# Why a head start in oxide thickness fades

Two silicon wafers enter steam at 1373 K, one bare, the other already carrying 290 nm of oxide. Oxidant must diffuse through the oxide to reach the silicon, so growth slows as the layer thickens. The curves come from a standard growth law with rounded, typical steam constants; old oxide is assumed to transmit oxidant as well as new.

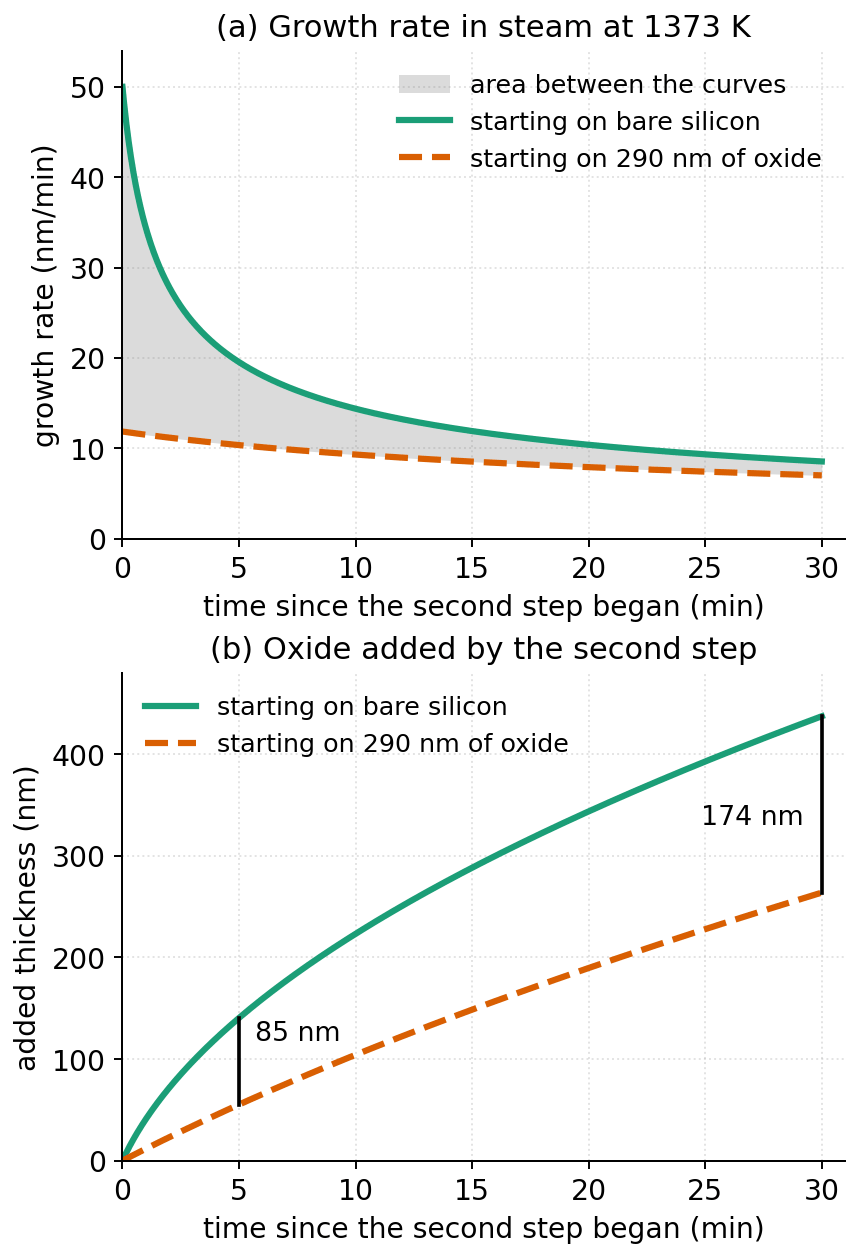

In panel (a), go horizontally from the left end of the dashed curve to the solid one. The time where you meet it is the old layer's head start. At that same time in panel (b), the solid curve stands at 290 nm: the bare wafer has grown a layer equal to the other's original one. From there it repeats the covered wafer's history, always late by the same interval.

## A fixed delay, a shrinking lead

The lead in thickness does not stay fixed. The grey area up to any time is the extra oxide grown by the bare wafer, marked in panel (b) by the vertical bars. After 5 min the lead is $290-85=205$ nm; after 30 min it is $290-174=116$ nm. It fades because the same delay is worth less oxide as growth slows.